\section{Strain splitting of hole levels and the HH1--LH1 crossover width}

Biaxial strain and confinement each lift the degeneracy of the hole states at the top of the valence band of a cubic semiconductor. In a layer under tension they act in opposite directions: strain raises the light-hole edge above the heavy-hole edge, while confinement lowers the light-hole level more than the heavy-hole level. The width at which the two effects balance is derived here for an arbitrary ratio of strain energy to spin-orbit splitting.

\subsection{Premises and conventions}

The crystal has the diamond structure, and the layer normal is $z\parallel[001]$. Energies are electron energies. The energy of a hole is the negative of the electron energy, so the hole ground state is the highest valence level. Tensile strain is positive. The premises are as follows.

\begin{enumerate}
\item The valence states are built from three orbitals $X,Y,Z$ at the zone centre, which transform like $x,y,z$, times a spin of one half. Other bands enter through constant parameters.
\item Strain enters to first order and the wave vector to second order. Both act on the orbitals and leave the spin alone. Spin-orbit coupling has its unstrained form.
\item The strain is uniform, with $e_{xx}=e_{yy}=e$ and no shear. The surface normal to $z$ is free of stress, and linear elasticity holds.
\item The layer occupies $0<z<L$ between impenetrable walls, where every component of the envelope function vanishes. There is no other potential inside.
\item Levels are compared at zero in-plane wave vector. The term ground state refers to this point.
\end{enumerate}

The spin-orbit splitting is $D>0$, the free-electron mass is $m_0$, and the Luttinger parameters satisfy $\gamma_2>0$ and $\gamma_1>2\gamma_2$.

\subsection{The strain energy}

The normal stress on the free surface is
\begin{equation}
\sigma_{zz}=C_{11}e_{zz}+C_{12}(e_{xx}+e_{yy}).
\end{equation}
Setting it to zero gives
\begin{equation}
e_{zz}=-\frac{2C_{12}}{C_{11}}\,e .
\label{eq:ezz}
\end{equation}

With normal strains alone, the reflections $x\to-x$, $y\to-y$ and $z\to-z$ remain symmetries. Each pair of different orbitals has opposite parity under at least one of them, so the strain matrix is diagonal in $X,Y,Z$. Cubic symmetry leaves two constants, $l$ for strain along the axis of the orbital and $m$ for strain across it:
\begin{equation}
\begin{aligned}
H_{XX}=H_{YY}&=l\,e+m(e+e_{zz}),\\
H_{ZZ}&=l\,e_{zz}+2m\,e .
\end{aligned}
\end{equation}
Define the deformation potentials $a_v=(l+2m)/3$ and $b=(l-m)/3$. Separating the mean of the three diagonal elements gives
\begin{equation}
\begin{aligned}
H_{XX}=H_{YY}&=a_v(2e+e_{zz})+b(e-e_{zz}),\\
H_{ZZ}&=a_v(2e+e_{zz})-2b(e-e_{zz}).
\end{aligned}
\end{equation}
The term in $a_v$ is the hydrostatic shift. It is common to all six states, and it is taken into the zero of energy from here on. The remainder contains one energy, $Q=-b(e-e_{zz})$. By Eq.~\eqref{eq:ezz},
\begin{equation}
Q=-b\left(1+\frac{2C_{12}}{C_{11}}\right)e .
\label{eq:Q}
\end{equation}
For $b<0$ and positive elastic constants, tension gives $Q>0$. The orbitals $X$ and $Y$ are shifted by $-Q$, and $Z$ is shifted by $2Q$.

Let $\mathbf L$ be the dimensionless angular momentum with $l=1$ acting on the orbitals. The state with $L_z=0$ is $Z$, and those with $L_z=\pm1$ are combinations of $X$ and $Y$. The strain matrix is therefore
\begin{equation}
H_{\rm strain}=Q\,T,\qquad T=2-3L_z^2 ,
\end{equation}
where $T$ has the value $2$ for $L_z=0$ and $-1$ for $L_z=\pm1$.

\subsection{Bulk levels with spin-orbit coupling}

The spin-orbit term is proportional to $\mathbf L\cdot\boldsymbol\sigma$, with $\boldsymbol\sigma$ the Pauli matrices. This product equals $1$ for total angular momentum $J=3/2$ and $-2$ for $J=1/2$. With the unstrained $J=3/2$ level at zero and the $J=1/2$ level at $-D$,
\begin{equation}
H_{\rm so}=\frac D3\left(\mathbf L\cdot\boldsymbol\sigma-1\right).
\end{equation}
Since $T$ depends on $L_z^2$ alone, $H=QT+H_{\rm so}$ conserves $J_z=L_z+\sigma_z/2$.

For $J_z=3/2$ there is a single state, $|1,\uparrow\rangle$. It has $\mathbf L\cdot\boldsymbol\sigma=1$ and $T=-1$, so its energy is
\begin{equation}
E_{\rm HH}=-Q .
\label{eq:HH}
\end{equation}
This is the heavy-hole edge.

For $J_z=1/2$ there are two states, taken in the order $|1,\downarrow\rangle$, $|0,\uparrow\rangle$. With $L_\pm=L_x\pm iL_y$ and $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$,
\begin{equation}
\mathbf L\cdot\boldsymbol\sigma=L_z\sigma_z+L_+\sigma_-+L_-\sigma_+ .
\end{equation}
The diagonal elements are $-1$ and $0$. The off-diagonal element is $\sqrt2$, because $L_+|0\rangle=\sqrt2\,|1\rangle$. The block of the Hamiltonian is
\begin{equation}
B(Q)=\begin{pmatrix}
-Q-\tfrac23D & \tfrac{\sqrt2}{3}D\\[2pt]
\tfrac{\sqrt2}{3}D & 2Q-\tfrac13D
\end{pmatrix}.
\label{eq:B}
\end{equation}
Its trace is $Q-D$. Its determinant is
\begin{equation}
\begin{aligned}
\det B&=\left(-Q-\tfrac23D\right)\left(2Q-\tfrac13D\right)-\tfrac29D^2\\
&=-2Q^2-DQ .
\end{aligned}
\end{equation}
The eigenvalues therefore solve $E^2-(Q-D)E-2Q^2-DQ=0$, so that
\begin{equation}
E_\pm(Q)=\frac{Q-D\pm\sqrt{D^2+2DQ+9Q^2}}{2}.
\label{eq:Epm}
\end{equation}
At $Q=0$ these are $0$ and $-D$. The upper branch, which starts from the $J=3/2$ level, is labelled light hole, $E_{\rm LH}=E_+$; the lower branch is labelled split-off. Time reversal gives the states with $J_z=-3/2$ and $J_z=-1/2$ the same energies, so every level is at least doubly degenerate.

The role of $D$ becomes visible in the basis of definite $J$,
\begin{equation}
\begin{aligned}
|{\rm lh}\rangle&=\sqrt{\tfrac23}\,|0,\uparrow\rangle+\sqrt{\tfrac13}\,|1,\downarrow\rangle,\\
|{\rm so}\rangle&=\sqrt{\tfrac13}\,|0,\uparrow\rangle-\sqrt{\tfrac23}\,|1,\downarrow\rangle .
\end{aligned}
\end{equation}
Here the same block reads
\begin{equation}
B'(Q)=\begin{pmatrix} Q&\sqrt2\,Q\\ \sqrt2\,Q&-D\end{pmatrix}.
\label{eq:BJ}
\end{equation}
Strain shifts the light-hole state by $Q$ and also mixes it with the split-off state. The distance between the light-hole and heavy-hole edges is
\begin{equation}
S(Q)=E_+(Q)+Q=\frac{3Q-D+\sqrt{D^2+2DQ+9Q^2}}{2}.
\label{eq:S}
\end{equation}
For $|Q|\ll D$, expansion of the root gives
\begin{equation}
S(Q)=2Q+\frac{2Q^2}{D}+\dots
\label{eq:small}
\end{equation}
In the opposite limit $Q\gg D$ with $Q>0$, the light-hole energy tends to $2Q-D/3$. This is the diagonal element of $|0,\uparrow\rangle$ in Eq.~\eqref{eq:B}, so the light hole then has the orbital character of $Z$.

\subsection{Order of the levels}

The order of the heavy-hole and light-hole levels follows without expanding the root. Measure the two eigenvalues of $B$ from the heavy-hole energy $-Q$. Their product is
\begin{equation}
\begin{aligned}
(E_++Q)(E_-+Q)&=\det\left[B(Q)+Q\right]\\
&=-\tfrac23D\left(3Q-\tfrac13D\right)-\tfrac29D^2\\
&=-2DQ,
\end{aligned}
\label{eq:prod}
\end{equation}
and their sum is
\begin{equation}
(E_++Q)+(E_-+Q)=3Q-D .
\end{equation}

If $Q>0$, the product is negative. One eigenvalue then lies above the heavy hole and the other below it, so $E_+>E_{\rm HH}>E_-$. If $Q<0$, the product is positive and the sum is negative, so both eigenvalues lie below the heavy hole. If $Q=0$, the light and heavy holes coincide. Hence, for every $D>0$,
\begin{equation}
E_+(Q)>E_{\rm HH}(Q)\quad\Longleftrightarrow\quad Q>0 .
\label{eq:order}
\end{equation}

\subsection{The same structure in the kinetic energy}

For a wave vector along $z$, the reflections $x\to-x$ and $y\to-y$ forbid kinetic coupling between different orbitals. Inversion symmetry forbids terms linear in $k_z$. The kinetic matrix is thus diagonal, with one coefficient for $X$ and $Y$ and another for $Z$. In terms of the Luttinger parameters,
\begin{equation}
\begin{aligned}
X,Y:&\quad -(\gamma_1-2\gamma_2)\frac{\hbar^2k_z^2}{2m_0},\\
Z:&\quad -(\gamma_1+4\gamma_2)\frac{\hbar^2k_z^2}{2m_0}.
\end{aligned}
\label{eq:kin}
\end{equation}
The heavy-hole state contains $X$ and $Y$, and so has the coefficient $\gamma_1-2\gamma_2$. The state $|{\rm lh}\rangle$ has weight $2/3$ on $Z$ and $1/3$ on $X,Y$, which gives $\gamma_1+2\gamma_2$. These are the usual heavy-hole and light-hole inverse masses along $[001]$, in units of $1/m_0$, and they fix the convention for $\gamma_1$ and $\gamma_2$.

Equation~\eqref{eq:kin} can be written with the matrix $T$ that describes the strain:
\begin{equation}
H_{\rm kin}=-\frac{\hbar^2k_z^2}{2m_0}\left(\gamma_1+2\gamma_2T\right).
\end{equation}
Confinement and strain therefore add within one coefficient of $T$, including the part that mixes light-hole and split-off states.

\subsection{Levels of the well}

In the well, $k_z^2$ becomes $-d^2/dz^2$. Each component of the envelope is expanded in the functions
\begin{equation}
\phi_n(z)=\sqrt{\frac2L}\,\sin\frac{n\pi z}{L},\qquad n=1,2,\dots
\end{equation}
They form a complete orthonormal set on the interval and vanish at both walls. The operator $-d^2/dz^2$ multiplies $\phi_n$ by $(n\pi/L)^2$, and all other terms are constant matrices. Different $n$ therefore do not mix. With
\begin{equation}
K_n=\frac{\hbar^2}{2m_0}\left(\frac{n\pi}{L}\right)^2,\qquad Q_n=Q-2\gamma_2K_n ,
\label{eq:Qn}
\end{equation}
the Hamiltonian for each $n$ is
\begin{equation}
H_n=-\gamma_1K_n+Q_nT+H_{\rm so}.
\end{equation}
This is the strained bulk problem with $Q$ replaced by $Q_n$ and a common shift $-\gamma_1K_n$. From Eqs.~\eqref{eq:HH} and \eqref{eq:Epm},
\begin{equation}
\begin{aligned}
E_{{\rm HH}n}&=-\gamma_1K_n-Q_n,\\
E_{{\rm LH}n}&=-\gamma_1K_n+E_+(Q_n).
\end{aligned}
\label{eq:levels}
\end{equation}

It remains to show that the highest level has $n=1$. The heavy-hole energy is $-Q-(\gamma_1-2\gamma_2)K_n$, which falls with $n$ because $\gamma_1>2\gamma_2$. For the light-hole branch, treat $K_n$ as a continuous variable $K$. By the Hellmann--Feynman theorem, $dE_+/dQ$ is the expectation value of $T$ in the normalised eigenstate. It lies between the eigenvalues of $T$, which are $-1$ and $2$. Therefore
\begin{equation}
\frac{dE_{\rm LH}}{dK}=-\gamma_1-2\gamma_2\frac{dE_+}{dQ}\le-(\gamma_1-2\gamma_2)<0 .
\end{equation}
This branch also falls with $n$. For each $n$ the split-off level lies below the light-hole level, so the hole ground state is either HH1 or LH1.

\subsection{The crossover width}

Applying Eq.~\eqref{eq:order} to $H_1$ shows that LH1 is the ground state if and only if $Q_1>0$:
\begin{equation}
Q>\frac{\pi^2\hbar^2\gamma_2}{m_0L^2}.
\end{equation}
For tensile strain, $Q>0$, this is equivalent to
\begin{equation}
\boxed{\,L>L_c=\pi\hbar\sqrt{\frac{\gamma_2}{m_0Q}}\,}
\label{eq:Lc}
\end{equation}
The spin-orbit splitting does not appear, and no condition on $Q/D$ was used. For $Q\le0$, $Q_1$ is negative at every finite width, and HH1 is the ground state throughout.

The absence of $D$ has a direct cause. At $L=L_c$ the anisotropy of the kinetic energy cancels the anisotropy due to strain, and $H_1$ reduces to the spin-orbit term plus a constant. The fourfold degeneracy of the $J=3/2$ level returns, whatever the value of $D$. Since $K_1=Q/(2\gamma_2)$ at this width, the common energy is
\begin{equation}
E_{\rm HH1}=E_{\rm LH1}=-\frac{\gamma_1}{2\gamma_2}\,Q .
\label{eq:Ec}
\end{equation}

Away from the crossover, $D$ does affect the level distance. Equations~\eqref{eq:Qn} and \eqref{eq:Lc} give
\begin{equation}
Q_1=Q\left(1-\frac{L_c^2}{L^2}\right),
\label{eq:Q1}
\end{equation}
and the distance is
\begin{equation}
E_{\rm LH1}-E_{\rm HH1}=S(Q_1).
\label{eq:dist}
\end{equation}
Near the crossover $S(Q_1)$ is $2Q_1$ to first order, so the slope there is
\begin{equation}
\left.\frac{d}{dL}\left(E_{\rm LH1}-E_{\rm HH1}\right)\right|_{L_c}=\frac{4Q}{L_c}.
\end{equation}

A different width results if the strained bulk edges are computed first and the kinetic energies $-(\gamma_1\mp2\gamma_2)K_1$ of uncoupled heavy and light holes are then added. Equality of the two levels would require $S(Q)=4\gamma_2K_1$, or
\begin{equation}
L_{\rm sep}=\pi\hbar\sqrt{\frac{2\gamma_2}{m_0S(Q)}} .
\label{eq:sep}
\end{equation}
This procedure includes the strain mixing with the split-off state but omits the kinetic mixing, although Eq.~\eqref{eq:BJ} with $Q\to Q_1$ contains both in the same element. From Eq.~\eqref{eq:S},
\begin{equation}
S(Q)-2Q=\tfrac12\left[\sqrt{(D+Q)^2+8Q^2}-(D+Q)\right]>0
\end{equation}
for $Q>0$, so $L_{\rm sep}<L_c$. The two widths merge for $Q\ll D$, where $S(Q)\to2Q$.

\subsection{Illustration: a tensile silicon layer}

Consider a silicon layer that takes up the larger in-plane lattice constant of a relaxed SiGe crystal, with a given strain $e$ of 1 percent. The hard walls are a model assumption and make no statement about the band offset between Si and SiGe. Compiled values for silicon are $D=0.044$ eV (Ioffe Institute NSM archive, 300 K), $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018). The remaining parameters are assumed: $b=-2$ eV, $\gamma_1=4$ and $\gamma_2=0.3$. The results below therefore belong to the model.

Equation~\eqref{eq:ezz} gives $e_{zz}=-0.772$ percent, and Eq.~\eqref{eq:Q} gives
\begin{equation}
Q=35.4\ \text{meV}.
\end{equation}
This is more than half of $D$, so an expansion in $Q/D$ is avoided. The bulk edges are $E_{\rm HH}=-35.4$ meV and $E_{\rm LH}=59.7$ meV. Their distance is 95.1 meV, compared with $2Q=70.9$ meV from the leading term of Eq.~\eqref{eq:small}.

The crossover width from Eq.~\eqref{eq:Lc} is
\begin{equation}
L_c=2.52\ \text{nm}.
\end{equation}
At this width both levels lie at −236 meV by Eq.~\eqref{eq:Ec}. The separate treatment of Eq.~\eqref{eq:sep} would give 2.18 nm.

Two widths on either side show the reversal. For $L=5$ nm, Eq.~\eqref{eq:Q1} gives $Q_1=26.4$ meV, and Eq.~\eqref{eq:dist} gives $E_{\rm LH1}-E_{\rm HH1}=69.0$ meV. The hole ground state is LH1. For $L=2$ nm, $Q_1=-21.0$ meV and the difference is −21.6 meV. Its negative sign means that the hole ground state is HH1.

Does the spin-orbit splitting move the crossover? The level distance $E_{\rm LH1}-E_{\rm HH1}$ is plotted against $L$ for the silicon value of $D$ and for a smaller and a larger one, with $Q=35.4$ meV and $\gamma_2=0.3$ held fixed. All three curves pass through zero at the same width $L_c$ and with the same slope; $D$ changes the distance only away from this point.

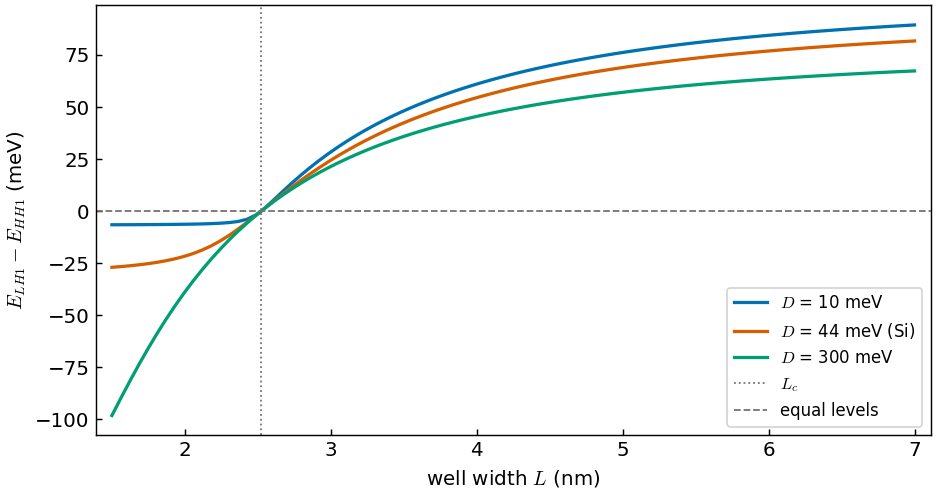

